# Restoring force on a shifted die: what happens when one condition changes?

I hold a rigid square die of side $L=$ 5 mm parallel to an equal pad, with a film of uncured liquid adhesive of height $h=$ 10 µm between them. The assumed surface tension is $\gamma=$ 30 mN/m. The die can slide sideways but cannot rotate, and $h$ is held fixed.

**Question.** The die is displaced along one side, either by 1 µm or by 50 µm. How does the restoring force respond if I make one of these changes and keep everything else?

1. The film height is doubled to 20 µm.
2. The sides of die and pad are doubled to 10 mm.
3. The surface tension is lowered to 24 mN/m.
4. The displacement has the same length but points along the diagonal of the die.

In each case the liquid volume is set to $L^2h$ for the new dimensions.

## The force I start from

The liquid is pinned at all edges of die and pad, and I take its four free faces as flat. A shift $(x,y)$ shears the film into an oblique prism. Its volume stays $L^2h$, and the wetted solid areas stay the same. The liquid's centre of mass stays at height $h/2$, so gravity adds no term that depends on the shift. What changes is the area of the free faces.

A face whose pinned edges run along $y$ is spanned by $(0,L,0)$ and $(x,y,h)$. The length of their cross product gives its area, $L\sqrt{x^2+h^2}$. The faces along $x$ have area $L\sqrt{y^2+h^2}$ each. With two faces of each kind, the surface energy is

$$E=2\gamma L\left(\sqrt{x^2+h^2}+\sqrt{y^2+h^2}\right).$$

For a shift along a side, $y=0$ and $x>0$. The force component is $-\partial E/\partial x$, which points back to alignment. Its magnitude is

$$F=\frac{2\gamma L\,x}{\sqrt{x^2+h^2}}.$$

The stiffness at $x=0$ is $2\gamma L/h$, and for $x\gg h$ the force approaches the upper limit $2\gamma L$ from below.

## Prediction by reasoning

I read $F$ as a pull $2\gamma L$ along two tilted faces, multiplied by the sine of their tilt from the vertical. That sine depends on $x/h$ alone.

**Film height.** A thicker film makes the faces steeper, so the force falls. Doubling $h$ does the same as halving $x$. At small shift the force is proportional to $x$, so I expect a factor near 1/2. At large shift the faces lie almost flat either way, so I expect a factor near 1.

**Die side.** The tilt is unchanged and the pinned edges are twice as long. The force doubles at both shifts.

**Surface tension.** The tilt is again unchanged. The force falls in proportion to $\gamma$ at both shifts.

**Direction.** Now all four faces tilt, each pair under a shift $s/\sqrt2$, where $s$ is the length of the displacement. The two pairs pull at right angles with equal strength, so the resultant is $\sqrt2\,F(s/\sqrt2)$. Since $F(x)/x$ decreases with $x$, this exceeds $F(s)$. The ratio of the two forces tends to 1 at small shift, where $F$ is linear, and to $\sqrt2$ at large shift, where both pairs approach their limit.

## Calculation

For the doubled film height, the ratio of new to old force is

$$r_h=\sqrt{\frac{x^2+h^2}{x^2+4h^2}},$$

which rises from 1/2 at $x\to0$ to 1 at $x\to\infty$.

For the diagonal I set $x=y=s/\sqrt2$ in $E$ and differentiate with respect to $s$:

$$F_d=\frac{2\gamma L\,s}{\sqrt{s^2/2+h^2}},\qquad r_d=\frac{F_d}{F(s)}=\sqrt{\frac{s^2+h^2}{s^2/2+h^2}}.$$

The stiffness is still $2\gamma L/h$, while the upper limit becomes $2\sqrt2\,\gamma L$.

| Condition | Force at 1 µm (mN) | Ratio | Force at 50 µm (mN) | Ratio |
|---|---|---|---|---|
| Unchanged | 0.0299 | 1 | 0.294 | 1 |
| Film height doubled | 0.0150 | 0.502 | 0.279 | 0.947 |
| Die side doubled | 0.0597 | 2.000 | 0.588 | 2.000 |
| Surface tension lowered | 0.0239 | 0.800 | 0.235 | 0.800 |
| Diagonal shift | 0.0299 | 1.002 | 0.408 | 1.388 |

## Answer

All four signs agree with the reasoning. Doubling the die side raises the force, and so does turning the shift to the diagonal. A thicker film or a lower surface tension reduces it.

The order of the two losses depends on the shift. At 1 µm the thicker film costs more force than the lower surface tension. At 50 µm it costs less, because film height acts through the tilt, which is already close to its limit, whereas surface tension scales the whole pull.

At what shift do the two losses change order? The plot shows the ratio of new to old force against the length of the displacement, with an unchanged film height of 10 µm and the surface tension lowered from 30 to 24 mN/m; the doubled die side is left out because its ratio is 2 at every shift. The curves for film height and surface tension cross at 20.8 µm, while the gain from a diagonal shift grows steadily from nothing.

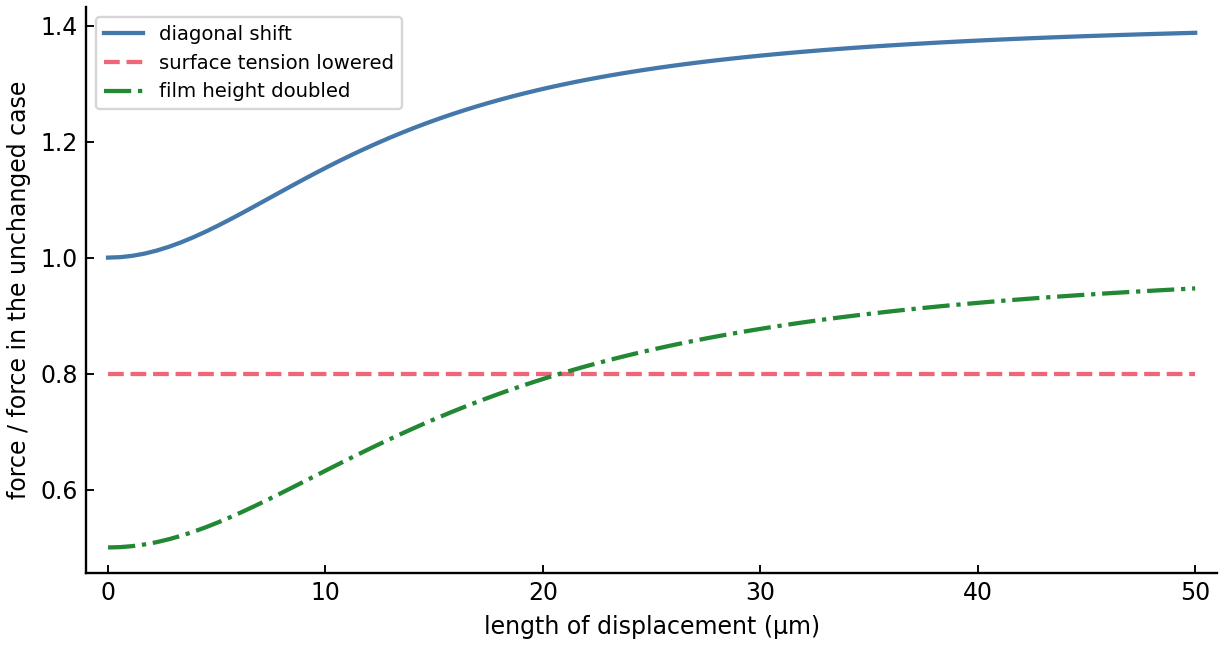

